**Note 1. What the heat balance assumes**

A cylindrical rod has radius $a$, length $L$ and cross-section $A=\pi a^2$. Its steady temperature $T$ is uniform, and disturbances may vary along the axis but not across the section. The rod is ohmic, its contacts drop no voltage, and no heat crosses its ends. The side surface is grey with constant emissivity $\varepsilon$. "Cold walls" means that the radiation returned to the rod is set to zero. The heat capacity per volume $C$ and the thermal conductivity $\kappa$ are constant.

The side surface $2\pi aL$ serves the volume $\pi a^2L$, so the radiated power per volume is

$$
\frac{2\pi aL}{\pi a^2L}\,\varepsilon\sigma_{\rm B}T^4=BT^4,\qquad B=\frac{2\varepsilon\sigma_{\rm B}}{a},
$$

where $\sigma_{\rm B}$ is the Stefan–Boltzmann constant. With electrical conductivity $\sigma(T)$, the Joule heat per volume is $\sigma V^2/L^2$ at voltage $V$, or $I^2/(A^2\sigma)$ at current $I$. A uniform temperature therefore obeys

$$
C\dot T=\frac{\sigma V^2}{L^2}-BT^4
\quad\text{or}\quad
C\dot T=\frac{I^2}{A^2\sigma}-BT^4 .
$$

Setting $\dot T=0$ gives the steady voltage and current:

$$
V_s^2=\frac{L^2BT^4}{\sigma},\qquad I_s^2=A^2B\sigma T^4 .
$$

**Note 2. Why the minimum lies at $W/4$**

Take the activated law $\sigma=\sigma_0e^{-W/T}$, in which $W>0$ is a temperature: the activation energy divided by Boltzmann's constant. Then

$$
V_s^2=\frac{L^2B}{\sigma_0}\,T^4e^{W/T},
\qquad
\frac{d\ln V_s}{dT}=\frac12\left(\frac4T-\frac{W}{T^2}\right)=\frac{2}{T^2}\left(T-\frac W4\right).
$$

The derivative is negative below $W/4$ and positive above it. The steady voltage thus has its global minimum at $T=W/4$:

$$
V_{\min}^2=\frac{L^2B}{\sigma_0}\left(\frac W4\right)^4e^4 .
$$

**Note 3. From a falling voltage curve to instability**

A falling curve does not by itself prove instability; the time-dependent balance does. Define the logarithmic slope

$$
m(T)=\frac{d\ln\sigma}{d\ln T}.
$$

Let $T\to T+\theta$ with small uniform $\theta$. At fixed voltage the heating changes by the fraction $m\theta/T$, at fixed current by $-m\theta/T$, and the radiation changes by $4\theta/T$. In the steady state heating and radiation both equal $BT^4$, hence

$$
\dot\theta=\frac{BT^3}{C}(m-4)\,\theta\quad(V\text{ fixed}),\qquad
\dot\theta=-\frac{BT^3}{C}(m+4)\,\theta\quad(I\text{ fixed}).
$$

Since $d\ln V_s^2/d\ln T=4-m$, a falling voltage curve and a growing disturbance at fixed voltage are the same condition, $m>4$.

For the activated law $m=W/T$. Fixed-voltage operation is unstable for $T<W/4$ and linearly stable for $T>W/4$. At fixed current the rate is negative at every $T>0$.

At $T=W/4$ the linear rate vanishes, and the full equation decides. Eliminating $B$ with the definition of $V_s$ gives

$$
C\dot T=\frac{\sigma}{L^2}\left[V^2-V_s^2(T)\right].
$$

For $V=V_{\min}$ the bracket is negative on both sides of $W/4$. A slightly hotter rod cools back, but a slightly cooler one keeps cooling, so this point is unstable too.

**Note 4. Disturbances that vary along the rod**

Now let $\theta=\theta(x,t)$, with mean $\bar\theta$ over the length. The same current crosses every section, and the local heating is $I^2/(A^2\sigma)$. At fixed voltage, $V=(I/A)\int_0^L dx/\sigma$ gives to first order $\delta I/I=m\bar\theta/T$. The local heating then changes by the fraction $2m\bar\theta/T-m\theta/T$, and

$$
C\dot\theta=BT^3\left[2m\bar\theta-(m+4)\theta\right]+\kappa\,\frac{\partial^2\theta}{\partial x^2}.
$$

With no heat flow through the ends, the modes are $\cos(j\pi x/L)$, $j=0,1,2,\dots$ The uniform mode $j=0$ has $\bar\theta=\theta$ and recovers the factor $m-4$. Modes with $j\ge1$ have $\bar\theta=0$ and the rate

$$
\lambda_j=-\frac{BT^3}{C}(m+4)-\frac{\kappa}{C}\left(\frac{j\pi}{L}\right)^2 .
$$

At fixed current the term in $\bar\theta$ is absent, and $\lambda_j$ holds for $j=0$ as well. For $m>-4$, fixed current is therefore stable against all these modes, and at fixed voltage the uniform mode alone can grow.

**Note 5. What boron does to the activated law**

Let all boron acceptors, of concentration $N$, be ionised, and let the carriers be non-degenerate. Neutrality and mass action read $p-n=N$ and $pn=n_i^2$, so

$$
p+n=\sqrt{(p-n)^2+4pn}=\sqrt{N^2+4n_i^2}.
$$

Take equal electron and hole mobilities $\mu$ and, with a reference temperature $T_1$ and constants $\mu_1$ and $N_1$,

$$
\mu=\mu_1\left(\frac{T}{T_1}\right)^{-3/2},\qquad
n_i=N_1\left(\frac{T}{T_1}\right)^{3/2}e^{-W/T}.
$$

With $q$ the elementary charge, the conductivity is

$$
\sigma=q\mu\sqrt{N^2+4n_i^2}.
$$

For $N=0$ the powers of $T$ cancel, and the activated law returns with $\sigma_0=2q\mu_1N_1$. For $N>0$ put $z=2n_i/N$. Because $d\ln n_i/d\ln T=3/2+W/T$,

$$
m=-\frac32+\frac{z^2}{1+z^2}\left(\frac32+\frac WT\right).
$$

In the extrinsic limit $z\to0$ the slope tends to $-3/2$, whatever the value of $W$. The factor $m-4$ becomes $-11/2$: fixed-voltage operation is stable although $T<W/4$. The fixed-current factor $-(m+4)$ becomes $-5/2$. As $m>-3/2$ at every $T>0$, fixed current remains stable throughout.

**Note 6. Where the instability begins and ends**

Multiply $m>4$ by $1+z^2$ and collect terms. The instability condition is

$$
G\equiv z^2\left(\frac WT-4\right)>\frac{11}{2}.
$$

It requires $T<W/4$, but this is no longer sufficient. With $u=W/T$,

$$
G=K\,\frac{(u-4)e^{-2u}}{u^3},\qquad K=\frac{4N_1^2}{N^2}\left(\frac{W}{T_1}\right)^3,
$$

and for $u>4$

$$
\frac{d\ln G}{du}=\frac1{u-4}-\frac3u-2=\frac{-2(u^2-3u-6)}{u(u-4)} .
$$

The numerator changes sign once in this range, at $u_*=(3+\sqrt{33})/2$. So $G$ rises from zero at $u=4$ to a single maximum and then falls to zero as $u\to\infty$. If $G(u_*)>11/2$, there are two thresholds $T_a<T_b<W/4$. The steady voltage rises up to $T_a$, falls between $T_a$ and $T_b$, and rises again above $T_b$. If $G(u_*)<11/2$, the doping has removed the unstable interval.

**Note 7. A boron-doped slim rod in numbers**

Consider a model rod with $a=$ 4 mm, $L=$ 2 m and $N=$ 10¹⁶ cm$^{-3}$, run at $T=$ 500 K. The assumed parameters are $W=$ 6500 K, $N_1=$ 3 × 10¹⁹ cm$^{-3}$ and $\mu_1=$ 400 cm² V⁻¹ s⁻¹ at $T_1=$ 300 K, with $\varepsilon=$ 0.7 and $C=$ 2 J cm⁻³ K⁻¹. All results below belong to this model.

Here $z=$ 0.0292 and $m=$ −1.49, so the rod is extrinsic. Its steady voltage is 408 V and its current 0.306 A. Uniform disturbances decay with these time constants:

- fixed voltage: $C/[BT^3(4-m)]=$ 147 s
- fixed current: $C/[BT^3(4+m)]=$ 321 s

The activated law with the same $W$ and $\sigma_0$ would demand 2390 V and predict growth at fixed voltage with a time constant of 89.6 s. It gets the sign of the response wrong.

The turning points of the steady voltage are:

| Point | Temperature (K) | Steady voltage (V) |
|---|---:|---:|
| Local maximum, $T_a$ | 656.0 | 731 |
| Local minimum, $T_b$ | 1625.0 | 280 |

The minimum lies 0.00116 K below $W/4$. The operating voltage falls between the two tabulated voltages, so the falling branch meets it once, at 931.8 K. At this fixed voltage, a rod uniformly heated to any temperature between 500 K and that crossing has $V<V_s(T)$ and cools back to 500 K. Between this crossing and the next one, on the rising branch above $T_b$, $V>V_s(T)$, and the rod heats up towards that next crossing. At fixed current, the operating point at 500 K is stable as well.

The boron-doped rod is compared with the activated law of the same $W$ and $\sigma_0$ by plotting both steady voltages against temperature, with $a=$ 4 mm, $L=$ 2 m, the doped rod's $N=$ 10¹⁶ cm$^{-3}$ and the other parameters of the model held fixed. At low temperature the doped curve rises while the activated one falls; the two then merge along the falling branch and are indistinguishable at the minimum. The horizontal line marks the operating voltage of 408 V, which the doped curve meets three times, once on each branch.

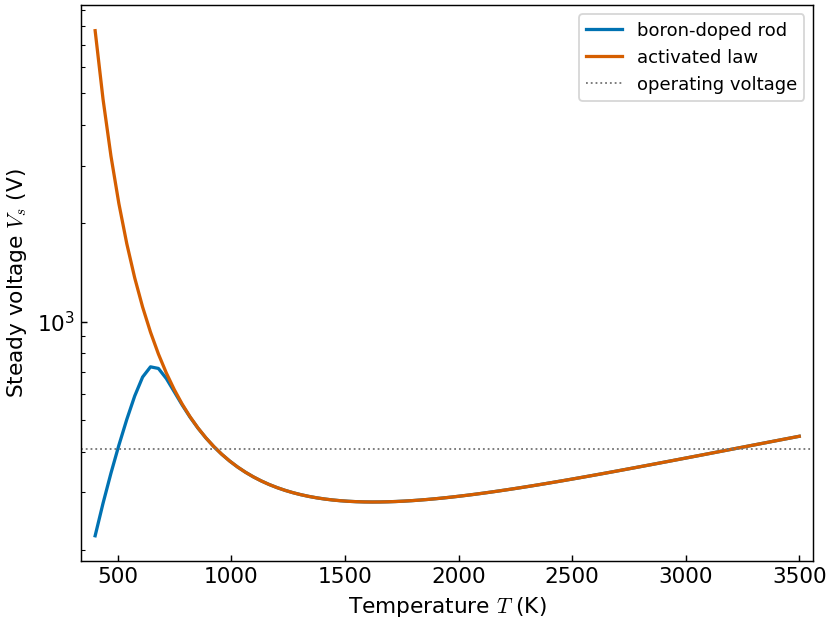

